# The renormalised potential, optimised cluster theory and the EXP approximation

The radial distribution function $g(r)$ of a fluid is the mean density of particles at distance $r$ from a given particle, divided by the bulk density. We construct it for particles that have a hard core and a longer-ranged tail, starting from the distribution function $g_0(r)$ of the cores alone. The construction has three steps. Chains of tail interactions are summed into a renormalised potential $C(r)$. The tail is then continued into the core in such a way that $C$ vanishes there. Finally, parallel chains are summed to give $g\approx g_0e^{C}$.

## 1. Premises and conventions

1. The fluid is classical, uniform and isotropic, and is in a single phase at number density $\rho$ and temperature $T$. We write $\beta=1/(k_BT)$.
2. The potential energy is a sum of pair terms $v(r)=v_0(r)+w(r)$. The reference potential $v_0$ is that of hard spheres of diameter $d$: infinite for $r<d$ and zero for $r>d$. The region $r<d$ is called the core.
3. The tail $w$ is bounded and integrable. The Coulomb tail, which is not integrable, is treated separately in Section 7.
4. The hard-sphere fluid at the same density is regarded as known, and its functions carry the subscript 0.
5. The correlation functions have expansions in powers of $\rho$.

We use the dimensionless tail

$$\phi(r)=-\beta w(r),$$

which is positive where the tail lowers the energy. Fourier transforms and convolutions are defined by

$$\hat a(k)=\int a(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r,\qquad (a*b)(r)=\int a(s)\,b(|\mathbf r-\mathbf s|)\,d^3s, \tag{1}$$

so that the transform of $a*b$ is $\hat a\hat b$. The inverse transform carries the factor $(2\pi)^{-3}$.

The total correlation function is $h=g-1$. The Ornstein–Zernike equation $h=c+\rho\,c*h$ defines the direct correlation function $c$. After transformation it gives $\hat h$ and the structure factor $S$:

$$\hat h=\frac{\hat c}{1-\rho\hat c},\qquad S=1+\rho\hat h=\frac{1}{1-\rho\hat c}. \tag{2}$$

The same relations hold for $h_0$, $c_0$ and $S_0$, and we take $S_0(k)>0$ at every $k$.

## 2. The cluster expansion

A cluster diagram is shorthand for an integral. It has two *root points*, fixed a distance $r$ apart, and any number of *field points*, each integrated over space with weight $\rho$. A *bond* between two points is a function of their separation. The integrand is the product of the bonds, and the integral is divided by the number of permutations of the field points that leave the diagram unchanged. For example, two bonds $f$ that join the roots through one field point stand for $\rho\,f*f$.

Mayer's cluster theorem expresses $g\,e^{\beta v}$ through diagrams whose bonds are the Mayer function $f=e^{-\beta v}-1$. Pieces that are connected in parallel between the roots multiply, and $n$ such pieces come with the factor $1/n!$. Their sum is therefore an exponential:

$$g=\exp\left(-\beta v+h-c+B\right). \tag{3}$$

Here $h-c$ is the sum of the *series* diagrams, in which some field point lies on every path between the roots. The function $B$ is the sum of the *bridge* diagrams, which decompose neither in series nor in parallel. A bridge diagram has at least two field points, so $B=O(\rho^2)$.

As $\rho\to0$, equations (2) and (3) give $h\to f$ and $c\to f$. Hence $h-c=\rho\,c*h=\rho\,f*f+O(\rho^2)$, and

$$g=e^{-\beta v}\left[1+\rho\,f*f+O(\rho^2)\right]. \tag{4}$$

Equation (4) is the standard against which we shall compare the approximations.

To separate core from tail, write $e^{-\beta v}=(1+f_0)e^{\phi}$, where $f_0=-1$ in the core and $f_0=0$ outside. Then

$$f=f_0+(1+f_0)\left(\phi+\frac{\phi^2}{2!}+\dots\right). \tag{5}$$

Each diagram splits into diagrams with $f_0$ bonds and $\phi$ bonds. Those without any $\phi$ bond add up to the hard-sphere result, so a complete set of $f_0$ diagrams between two points can be replaced by one $h_0$ bond.

## 3. Summing the chains

A *chain* is a row of $n\ge1$ bonds $\phi$ leading from one root to the other, with at most one $h_0$ bond at each junction and at each end. A chain is a repeated convolution, so its transform is a product of three kinds of factor.

- Each $\phi$ bond contributes $\hat\phi$.
- At a junction, two $\phi$ bonds either share a field point, which gives $\rho$, or end on two field points joined by $h_0$, which gives $\rho^2\hat h_0$. The sum is $\rho S_0$.
- At an end, the $\phi$ bond either sits on the root, which gives 1, or reaches it through a field point and an $h_0$ bond, which gives $\rho\hat h_0$. The sum is $S_0$.

A chain with $n$ bonds has $n-1$ junctions and two ends. Summing the geometric series over $n$ gives

$$\hat C(k)=\sum_{n=1}^{\infty}S_0^2\,\hat\phi^{\,n}(\rho S_0)^{n-1}=\frac{\hat\phi\,S_0^2}{1-\rho\hat\phi S_0}=-\frac{\beta\hat w\,S_0^2}{1+\beta\rho\,\hat w\,S_0}. \tag{6}$$

The function $C(r)$ is the **renormalised potential**. It is dimensionless and has the sign convention of $\phi$. The energy $-k_BT\,C(r)$ is the tail together with the part of the interaction that other particles pass along the chains.

The series converges for $|\rho\hat\phi S_0|<1$. A second route gives the closed form without this restriction. Put $c=c_0+\phi$ in (2), which is called the random phase approximation. The resulting structure factor $S_R$ obeys $1/S_R=1/S_0-\rho\hat\phi$, so

$$S_R=\frac{S_0}{1-\rho\hat\phi S_0}=S_0+\rho\hat C. \tag{7}$$

The last equality follows by subtracting $S_0$ and comparing with (6). The corresponding total correlation function is $h_R=h_0+C$. We take (7) as the definition of $C$ whenever $S_R$ is finite and positive, that is, when

$$1-\rho\,\hat\phi(k)\,S_0(k)>0\quad\text{for all }k. \tag{8}$$

## 4. Optimising the tail inside the core

Since $v_0$ is infinite in the core, the values given to $w$ there have no effect on the true $g$. In (5) the factor $1+f_0$ enforces this. The chains, however, keep the term $\phi$ and omit its partner $f_0\phi$. As a result $C$ depends on how $\phi$ is continued into the core. Moreover, the estimate $g_0+C$ equals $C$ in the core, where the true $g$ is zero.

We use the free continuation to remove this defect. Keeping the physical $\phi$ for $r>d$, we choose $\phi$ for $r<d$ so that

$$C(r)=0\qquad(r<d). \tag{9}$$

This condition is a minimisation problem. Define the functional

$$J[\phi]=-\frac12\int\frac{d^3k}{(2\pi)^3}\left[x+\ln(1-x)\right],\qquad x(k)=\rho\,\hat\phi(k)\,S_0(k).$$

The derivative of $-[x+\ln(1-x)]$ with respect to $x$ is $x/(1-x)$. A small change $\delta\phi$ produces $\delta x=\rho S_0\,\delta\hat\phi$, so (6) and Parseval's theorem give

$$\delta J=\frac{\rho^2}{2}\int\frac{d^3k}{(2\pi)^3}\,\hat C\,\delta\hat\phi=\frac{\rho^2}{2}\int C(r)\,\delta\phi(r)\,d^3r. \tag{10}$$

Thus $J$ is stationary under all changes confined to the core when (9) holds, and conversely.

The second derivative of the same bracket is $1/(1-x)^2>0$, so $J$ is strictly convex. The continuations allowed by (8) form a convex set, because (8) is linear in $\phi$. There is therefore at most one solution of (9), and it minimises $J$. We take its existence as a premise. From here on, $C$ means this optimised function.

With it, the chain sum defines the **optimised random phase approximation** (ORPA):

$$g_{\rm ORPA}=g_0+C. \tag{11}$$

It vanishes in the core. Outside the core it is negative wherever $C<-g_0$.

## 5. The optimised cluster series and the EXP approximation

We now rewrite the full theory in terms of $C$. Define $D$ as the part of the direct correlation function that the random phase approximation omits:

$$c=c_0+\phi+D.$$

Equation (2) gives $1/S=1/S_R-\rho\hat D$. This has the same form as the relation that led to (7), with $S_R$ in place of $S_0$ and $D$ in place of $\phi$. The same algebra yields

$$\hat h-\hat h_R=\frac{\hat D\,S_R^2}{1-\rho\hat D S_R}.$$

Separating the single $D$ bond from the rest, we write

$$h=h_0+C+D+N,\qquad \hat N=\hat D\left[\frac{S_R^2}{1-\rho\hat DS_R}-1\right]. \tag{12}$$

Because $S_R=1+\rho(\hat h_0+\hat C)$, each term of $N$ is a row of $D$, $h_0$ and $C$ bonds with at least one field point.

Subtracting $c$ from $h$ removes the single $D$ bond:

$$h-c=(h_0-c_0)+C-\phi+N.$$

Insert this in (3), together with $-\beta v=-\beta v_0+\phi$. The bare tail $\phi$ cancels. The hard-sphere terms combine to $g_0=\exp(-\beta v_0+h_0-c_0+B_0)$, which leaves the identity

$$g=g_0\exp\left(C+N+\Delta B\right),\qquad \Delta B=B-B_0. \tag{13}$$

Since $h-h_0=g-g_0$, equations (12) and (13) also give

$$D=g_0\left(e^{C+N+\Delta B}-1\right)-C-N. \tag{14}$$

Start from $N=0$ in (14), insert the result in (12), and repeat. This expands $g$ in diagrams built from $C$ bonds, $h_0$ bonds and $\Delta B$. With the optimised $C$, the expansion is the **optimised cluster series**, written here with the bridge diagrams collected in $\Delta B$.

Every term of $N$ and $\Delta B$ contains field points in addition to those summed inside $C$ and $h_0$. The terms of (13) without such additional points consist of $n$ bonds $C$ in parallel between the roots, with or without one $h_0$ bond beside them. Their sum is the **exponential (EXP) approximation**:

$$\boxed{\,g_{\rm EXP}=(1+h_0)\sum_{n=0}^{\infty}\frac{C^n}{n!}=g_0\,e^{C}\,} \tag{15}$$

It is a partial sum of the series. It rests on premises 1 to 5, on conditions (8) and (9), and on dropping $N+\Delta B$ from the exponent of (13).

The first pass through (14) shows what the optimisation achieves. With $N=\Delta B=0$,

$$D_1=g_{\rm EXP}-g_{\rm ORPA}=h_0C+g_0\left(e^C-1-C\right). \tag{16}$$

In the core, $h_0=-1$ and $g_0=0$, so $D_1=-C$. An arbitrary continuation would leave this term, which is linear in the tail and would enter $N$ through (12). Condition (9) removes it. Outside the core the remaining linear term is $h_0C$, and there $h_0=O(\rho)$ by (4).

## 6. Sign and low-density limit

**Sign.** Since $g_0\ge0$ and $C$ is real, $g_{\rm EXP}\ge0$ at every $r$. It vanishes in the core together with $g_0$.

**Low density.** Put $S_0=1+\rho\hat f_0+O(\rho^2)$ in (6), expand, and transform back:

$$C=\phi+\rho\left(2f_0*\phi+\phi*\phi\right)+O(\rho^2).$$

Condition (9) then requires $\phi=O(\rho)$ in the core. Let $\phi_+$ equal $\phi$ outside the core and zero inside. Replacing $\phi$ by $\phi_+$ in the convolutions changes $C$ at order $\rho^2$, so

$$C=\phi_++\rho\left(2f_0*\phi_++\phi_+*\phi_+\right)+O(\rho^2)\qquad(r>d). \tag{17}$$

Outside the core, (4) gives $g_0=1+\rho\,f_0*f_0+O(\rho^2)$. The three convolutions combine into $F*F$, where $F=f_0+\phi_+$. For $r>d$, equations (15) and (11) become

$$g_{\rm EXP}=e^{-\beta w}\left[1+\rho\,F*F+O(\rho^2)\right], \tag{18}$$

$$g_{\rm ORPA}=1-\beta w+\rho\,F*F+O(\rho^2). \tag{19}$$

Comparison with (4) shows that $g_{\rm EXP}$ is exact as $\rho\to0$, whatever the strength of the tail: both functions tend to $e^{-\beta v}$. The ORPA tends to the linearised factor $1-\beta w$, which is negative for a repulsive tail with $\beta w>1$.

The same comparison gives the leading error of the EXP approximation. By (5), $f=F+D_0$ with $D_0=e^{\phi_+}-1-\phi_+$. Therefore

$$\ln\frac{g}{g_{\rm EXP}}=\rho\left(2D_0*F+D_0*D_0\right)+O(\rho^2). \tag{20}$$

This is the first-order term of $N$ in (12). It is of first order in the density and begins at second order in the tail.

## 7. Dilute ions

Consider hard-sphere ions of common diameter $d$, with charges $q_i$ and densities $\rho_i$, in a uniform dielectric of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$. The mixture is neutral, $\sum_i\rho_iq_i=0$. In SI units the tails are

$$\phi_{ij}=q_iq_j\,\psi(r),\qquad \psi(r)=-\frac{\beta}{4\pi\varepsilon r}\quad(r>d),$$

and we keep the product form inside the core.

Each field point now includes a sum over species. The function $h_0$ is the same for all pairs, so a field point that joins an $h_0$ bond to a $\phi$ bond gives $\sum_i\rho_iq_i=0$. All chains with an $h_0$ bond drop out. A field point shared by two $\phi$ bonds gives $A=\sum_i\rho_iq_i^2$. The closed form that replaces (6) is

$$\hat C_{ij}=\frac{q_iq_j\,\hat\psi}{1-A\hat\psi}. \tag{21}$$

First continue the Coulomb form into the core. Its transform, defined as the limit of that of $e^{-\mu r}/r$ for $\mu\to0$, is $\hat\psi=-\beta/(\varepsilon k^2)$. The denominator of (21) is then positive, and

$$\hat C_{ij}=-\frac{\beta q_iq_j}{\varepsilon\,(k^2+\kappa^2)},\qquad \kappa^2=\frac{\beta}{\varepsilon}\sum_i\rho_iq_i^2. \tag{22}$$

The length $1/\kappa$ is the Debye screening length. The function $1/(k^2+\kappa^2)$ is the transform of $e^{-\kappa r}/(4\pi r)$.

Now take the optimised continuation, with the premise that it stays bounded as the densities go to zero. It differs from the Coulomb form by an integrable function confined to the core, whose transform is bounded. Hence $\hat\psi=-\beta\,[1+O(k^2d^2)]/(\varepsilon k^2)$. At distances of order $1/\kappa$, substitute $k=\kappa p$ in the inverse transform. The correction becomes $O(\kappa^2d^2p^2)$ and vanishes as $\kappa d\to0$, so (22) is recovered.

In the same dilute limit $g_0\to1$ outside the core, and (15) reduces to

$$g_{ij}(r)=\exp\left[-\frac{\beta q_iq_j\,e^{-\kappa r}}{4\pi\varepsilon_0\varepsilon_r\,r}\right]\qquad(r>d). \tag{23}$$

This is the Boltzmann factor of the screened Coulomb potential. The ORPA keeps the first two terms of its expansion, and is negative for like charges wherever their screened energy exceeds $k_BT$.

## 8. Illustration: a square-well gas at low density

Take a square-well model of a process gas, standing in for ethane. The tail is $w=-u_0$ for $d<r<\lambda d$ and zero beyond, with $\lambda$ = 1.5. We assume a diameter $d$ = 0.4 nm and a well depth $u_0/k_B$ = 250 K. These are model parameters, and the results belong to the model.

The conditions are $T$ = 300 K and $\rho$ = 0.2 nm$^{-3}$. The reduced density is $\rho d^3$ = 0.0128, and in the well $\phi$ equals $b=\beta u_0$ = 0.833. We work through first order in $\rho$. To this order $|\rho\hat\phi S_0|$ is at most $\tfrac{4\pi}{3}(\lambda^3-1)\,b\rho d^3$ = 0.106. This is below 1, so the chain series converges and (8) holds.

Both $f$ and $F$ equal $-1$ in the core, a constant $m$ in the well, and zero beyond. For $f$ the constant is $m=e^b-1$, and for $F$ it is $m=b$. If $\theta_a$ equals 1 inside a sphere of radius $a$ and zero outside, each function has the form $m\,\theta_{\lambda d}-(1+m)\,\theta_d$. Its convolution with itself is

$$Y(m)=(1+m)^2\,V(d,d)-2m(1+m)\,V(d,\lambda d)+m^2\,V(\lambda d,\lambda d), \tag{24}$$

where $V(a,a')=\theta_a*\theta_{a'}$ is the volume common to two spheres whose centres are $r$ apart.

For $|a-a'|\le r\le a+a'$, the two surfaces meet in a plane at distance $z_0=(r^2+a^2-a'^2)/(2r)$ from the first centre. Adding the two caps slice by slice gives

$$V=\pi\int_{z_0}^{a}(a^2-z^2)\,dz+\pi\int_{r-a'}^{z_0}\left[a'^2-(z-r)^2\right]dz=\frac{\pi(a+a'-r)^2\left[r^2+2r(a+a')-3(a-a')^2\right]}{12\,r}. \tag{25}$$

For $r>a+a'$ the volume is zero. These two cases cover all $r\ge d$ for the chosen $\lambda$.

Equations (17), (19), (18) and (4) now read, through first order in $\rho$,

$$C=\phi_++\rho\,[Y(b)-Y(0)],\qquad g_{\rm ORPA}=1+\phi_++\rho\,Y(b),$$

$$g_{\rm EXP}=e^{\phi_+}\,[1+\rho\,Y(b)],\qquad g=e^{\phi_+}\,[1+\rho\,Y(e^b-1)].$$

In the table, the superscripts $-$ and $+$ mark the inner and outer sides of a step in the potential.

| $r/d$ | $Y(b)/d^3$ | $Y(e^b-1)/d^3$ | $C$ | $g_{\rm ORPA}$ | $g_{\rm EXP}$ | $g$ |
|---|---|---|---|---|---|---|
| $1^+$ | 0.041 | 0.823 | 0.817 | 1.834 | 2.302 | 2.325 |
| $5/4$ | -0.427 | 0.094 | 0.818 | 1.828 | 2.288 | 2.304 |
| $\lambda^-$ | -0.522 | -0.021 | 0.822 | 1.827 | 2.286 | 2.300 |
| $\lambda^+$ | -0.522 | -0.021 | -0.011 | 0.993 | 0.993 | 1.000 |
| $2$ | 0.130 | 0.949 | 0.002 | 1.002 | 1.002 | 1.012 |
| $5/2$ | 0.386 | 0.942 | 0.005 | 1.005 | 1.005 | 1.012 |

Beyond the well the bare tail is zero, but $C$ is not, because a third particle links the pair. There the ORPA and the EXP approximation coincide through first order in $\rho$.

At the three points within the well, the EXP value is closer to $g$ than the ORPA value. At contact the ORPA falls short of $g$ by 21 %, because it replaces the Boltzmann factor $e^b$ = 2.30 by $1+b$ = 1.83. The EXP approximation restores that factor and falls short by 0.99 %. This remaining error comes from the difference between the two $Y$ columns, which is the term given in (20).

The ORPA contact value follows a nearly straight line in $b$ and turns negative once the well becomes a repulsive step ($b<0$) somewhat higher than $k_BT$. The figure compares it with $g_{\rm EXP}$ and $g$ at $r=d^+$, all through first order in $\rho$, as $b$ is varied at fixed $\rho d^3$ = 0.0128 and $\lambda$ = 1.5. The EXP value stays positive and follows $g$ closely up to about $b=1$; for deeper wells the term (20) grows and it too falls visibly short.

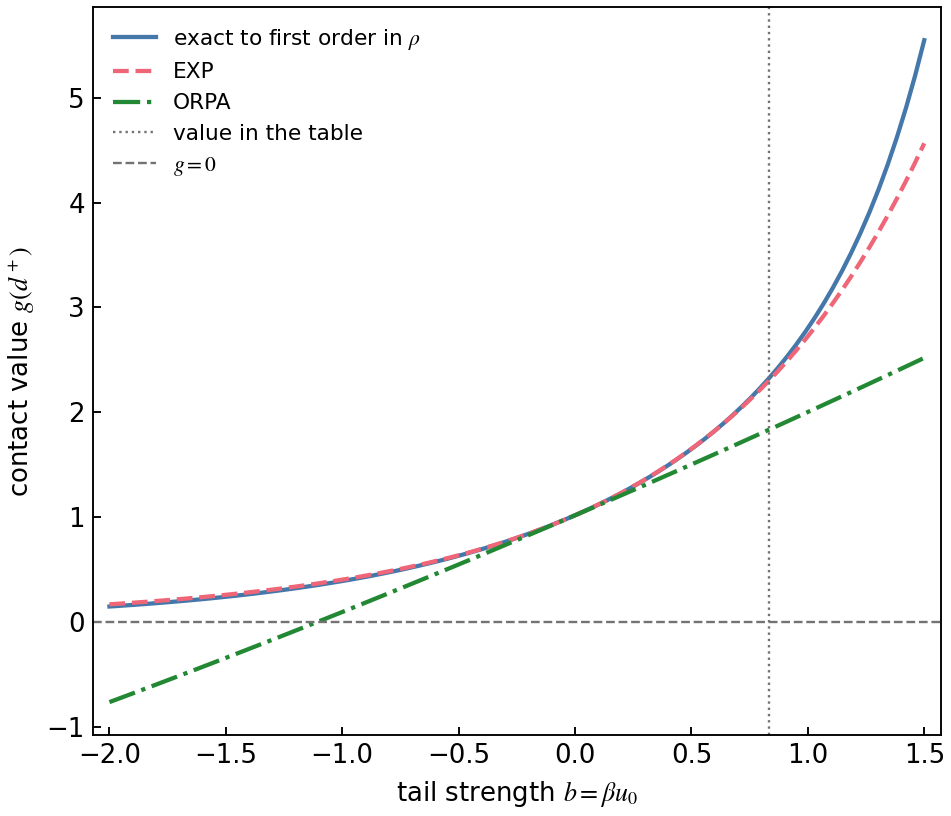

